# Which way, and how far, does the minimum cooling rate move when one condition changes?

**Question**

Phosphorus in silicon has been activated beyond equilibrium by a flash anneal and now cools through 850 °C. I model the loss of this metastable activation as irreversible and first order, with an Arrhenius rate $r(T)$. The assumed parameters are an activation energy $E$ of 2.5 eV and a rate of 100 s⁻¹ at 850 °C. The cooling is linear, and a fraction $F$ = 0.9 of the metastable active phosphorus present at 850 °C has to survive.

What happens if I change one of these things and leave the rest alone?

1. The required fraction goes from 0.9 to 0.99.
2. The ramp starts at 900 °C, and survival is counted from there.
3. The activation energy is 3 eV (also assumed).
4. The cooling rate is halved over the whole ramp.
5. The cooling rate is halved only below 750 °C.

I would like the sign and a rough size from an argument first, then the calculation.

---

**Answer**

In cases 1 and 2 you must cool faster. In case 3, with your rate held at 850 °C, you may cool somewhat more slowly; if the rate is held fixed at another temperature instead, the sign can change. Case 4 squares the surviving fraction, and case 5 costs far less than case 4. All of this follows from one formula.

## The formula

Let $N$ be the concentration of metastable active phosphorus, $b>0$ the magnitude of the cooling rate, $T_0$ the starting temperature in kelvin and $k$ the Boltzmann constant. The premises are

$$\frac{dN}{dt}=-r(T)\,N,\qquad T=T_0-bt,\qquad r(T)=r_0\,e^{-\frac{E}{k}\left(\frac1T-\frac1{T_0}\right)},$$

with $r_0=r(T_0)$. Dividing by $N$ and replacing $dt$ by $-dT/b$ gives the surviving fraction $S$. I carry the ramp down to $T=0$; stopping earlier removes a positive part of the integral and so can only raise $S$. With $w=T/T_0$ and $x=E/(kT_0)$,

$$S=\exp\left[-\frac{r_0T_0}{b}\,J(x)\right],\qquad J(x)=\int_0^1 e^{-x(1/w-1)}\,dw .$$

The integral can be bracketed. Differentiation gives

$$\frac{d}{dw}\left[w^2e^{-x(1/w-1)}\right]=(x+2w)\,e^{-x(1/w-1)} .$$

Integrated from 0 to 1, the left side is 1. On the right, $x+2w$ lies between $x$ and $x+2$, so $xJ<1<(x+2)J$, or

$$\frac1{x+2}<J(x)<\frac1x .$$

For $E\gg kT_0$ the two bounds merge, and $J\approx 1/x$. The condition $S\ge F$ then becomes

$$b\ \ge\ b^*=\frac{r_0\,kT_0^2}{E\,\ln(1/F)} .$$

Because $J<1/x$, cooling at $b^*$ is sufficient. The threshold for the full integral is $b_{\min}=r_0T_0J(x)/\ln(1/F)$, and the bracket gives $1<b^*/b_{\min}<1+2/x$.

It helps to name the temperature interval

$$\Delta=\frac{kT_0^2}{E}.$$

Since $d\ln r/dT=1/\Delta$ at $T_0$, this is the interval over which the rate initially falls by a factor e. The ramp does as much damage, to leading order, as a hold at $T_0$ lasting $\Delta/b$.

For your starting case, $T_0$ is 1123 K and $x$ is 25.8. This gives $\Delta$ = 43.5 K and $b^*$ = 4.13 × 10⁴ K/s. The full integral gives $b_{\min}$ = 3.84 × 10⁴ K/s, so the closed formula asks for 7.5 % more than the model needs. These rates belong to the assumed parameters.

## First the reasoning

**1. A stricter target: cool faster, about tenfold.** The permitted loss $L=1-F$ shrinks by a factor of 10. For small $L$, $\ln(1/F)\approx L$, and the required rate is inversely proportional to it.

**2. A hotter start: cool faster, about threefold.** The extra 50 K is slightly more than one interval $\Delta$. The initial rate therefore rises by roughly $e^{(T_0'-T_0)/\Delta}$, which is 3.16. Here and below, a prime marks the changed value.

**3. A larger activation energy: cool somewhat more slowly.** The rate falls off more steeply during cooling, so $\Delta$ narrows and the requirement relaxes. Your rate is given at $T_0$, so $r_0$ stays the same, and the required rate falls by the factor $E/E'$, which is 0.833.

If the rate is instead pinned at another temperature $T_a$, $r_0$ changes as well:

- *Prefactor held.* This pins the rate at infinite temperature. The barrier grows by 5.17 times $kT_0$, so $r_0$ collapses by the factor 0.00571, and the required rate collapses with it.
- *Pinned at 700 °C.* Now $T_0$ lies above the pinning point. A larger $E$ makes the rate climb more steeply from there to $T_0$, so $r_0$ rises. The climb covers 3.45 intervals $\Delta$, and its logarithm grows in proportion to $E$. Including the narrowing, the estimate is a factor of 1.66: you must cool faster.

**4. Half the cooling rate everywhere: less survives, with about twice the loss.** Every temperature is occupied for twice as long. The exponent doubles, and for a small loss that nearly doubles the loss.

**5. Half the cooling rate only below 750 °C: less survives, but by little.** By then the phosphorus has cooled through 2.30 intervals $\Delta$. The share of the exponent still to come is roughly $e^{-(T_0-T_1)/\Delta}$, or 0.100, where $T_1$ is the temperature at which the slowdown starts. Only this share is doubled.

## Then the calculation

**Case 1.** All factors except the logarithm cancel:

$$\frac{b^{*\prime}}{b^*}=\frac{\ln(1/F)}{\ln(1/F')} .$$

The value is 10.5. It exceeds 10 because $\ln(1/F)/L=1+L/2+L^2/3+\dots$ grows with the loss, so the looser target had a slightly larger exponent than the estimate $L$ gave it.

**Case 2.** Both the rate and the factor $T_0^2$ change:

$$\frac{b^{*\prime}}{b^*}=\left(\frac{T_0'}{T_0}\right)^2\exp\left[\frac Ek\left(\frac1{T_0}-\frac1{T_0'}\right)\right] .$$

The exponential contributes 3.01 and the square contributes 1.09, for a product of 3.28. For small changes the same formula gives

$$\frac{d\ln b^*}{d\ln T_0}=x+2,$$

which is 27.8 at your starting point. The 2 comes from the square and the much larger $x$ from the Arrhenius rate.

**Case 3.** With the rate fixed at $T_a$, your case and the two variants are contained in

$$\frac{b^{*\prime}}{b^*}=\frac{E}{E'}\exp\left[\frac{E'-E}{k}\left(\frac1{T_a}-\frac1{T_0}\right)\right] .$$

Your case is $T_a=T_0$, which gives 0.833; letting $T_a\to\infty$ gives 0.00476; and pinning at 700 °C gives 1.85. The last value is above the estimate because $1/T_a-1/T_0=(T_0-T_a)/(T_aT_0)$, whereas the estimate had $T_0^2$ in the denominator.

Where does the sign turn? For a small change in $E$,

$$\frac{d\ln b^*}{dE}=-\frac1E+\frac1k\left(\frac1{T_a}-\frac1{T_0}\right),$$

which is positive when

$$T_a<\frac{T_0}{1+kT_0/E} .$$

For your starting case the boundary is 808 °C. If the rate is pinned below this temperature, a larger activation energy raises the required cooling rate. The statement also holds for a large increase in $E$: the second derivative of $\ln b^*$ is $1/E^2>0$, so a slope that starts positive stays positive.

The change of sign in case 3 appears when the closed formula for $b^{*\prime}/b^*$ is plotted against $E'$ for four pinning temperatures, with $E$ = 2.5 eV and the start at 850 °C held fixed. With the rate pinned at 700 or 750 °C the required cooling rate rises with $E'$, and with the rate pinned at 850 °C it falls. At the boundary temperature the curve starts out flat and then rises only slightly.

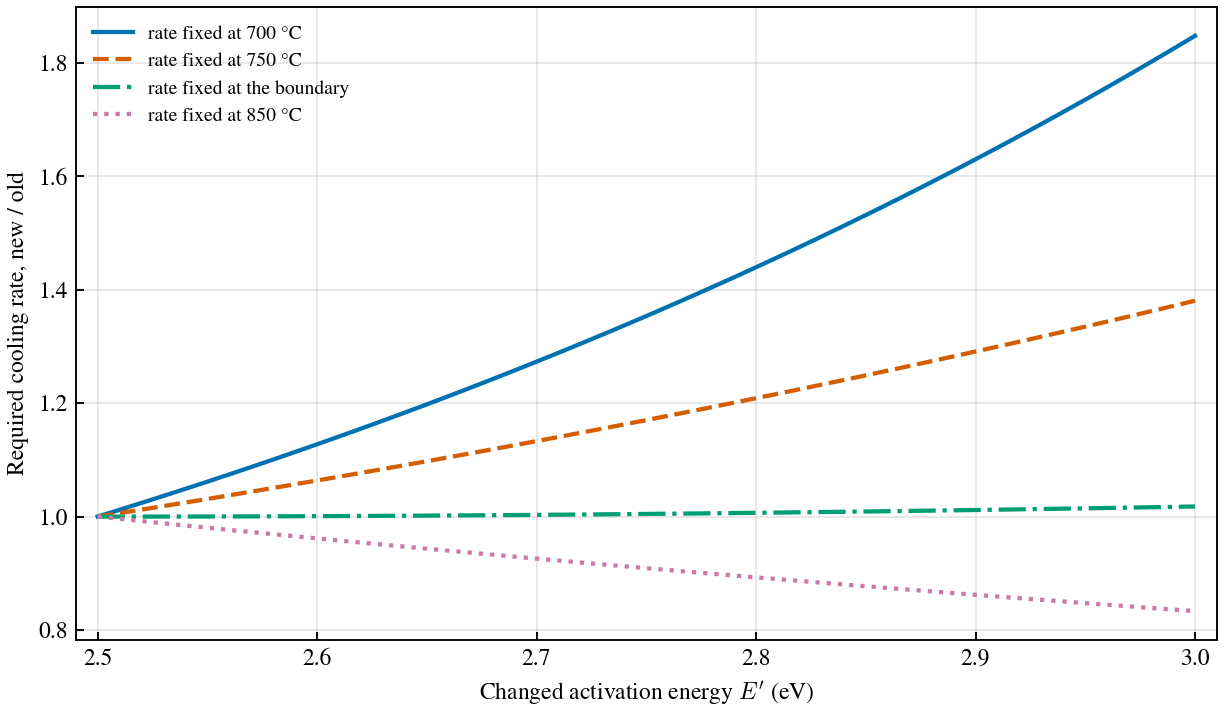

**Case 4.** Let the original ramp run at $b_{\min}$, so that its surviving fraction is $F$. Since $b$ appears only as $1/b$ in the exponent,

$$S(b/2)=S(b)^2 .$$

The surviving fraction falls from 0.9 to 0.810. This step does not use $E\gg kT_0$.

**Case 5.** Let $\varphi$ be the share of the original exponent accumulated below $T_1$. Applying the leading-order integral to both starting temperatures gives

$$\varphi\approx\frac{r(T_1)\,T_1^2}{r(T_0)\,T_0^2} .$$

This is 0.0665; the full integral gives 0.0669. Halving the rate below $T_1$ changes the exponent by the factor $(1-\varphi)+2\varphi=1+\varphi$, hence

$$S=F^{\,1+\varphi} .$$

The surviving fraction is 0.894. If you instead halve the rate only *above* 750 °C, the factor is $2(1-\varphi)+\varphi=2-\varphi$, and the surviving fraction is 0.816. In this model the first 100 K of cooling carry 93.3 % of the exponent.

## Side by side

For cases 1 to 3 the entries are the new required cooling rate divided by the old one. For cases 4 and 5 they are the surviving fraction, which was 0.9 before the change.

| Change | Estimate | Closed formula | Full integral |
|---|---:|---:|---:|
| 1. Stricter target | 10 | 10.5 | 10.5 |
| 2. Hotter start | 3.16 | 3.28 | 3.27 |
| 3a. Larger $E$, rate fixed at $T_0$ | 0.833 | 0.833 | 0.843 |
| 3b. Larger $E$, prefactor fixed | 0.00571 | 0.00476 | 0.00481 |
| 3c. Larger $E$, rate fixed at 700 °C | 1.66 | 1.85 | 1.87 |
| 4. Half rate throughout | 0.800 | 0.810 | 0.810 |
| 5. Half rate below 750 °C | 0.890 | 0.894 | 0.894 |

The signs agree across every row. For your ramp, the cooling rate just below $T_0$ decides most of the survival, and with the deactivation rate fixed at $T_0$, the larger activation energy lowers the required cooling rate.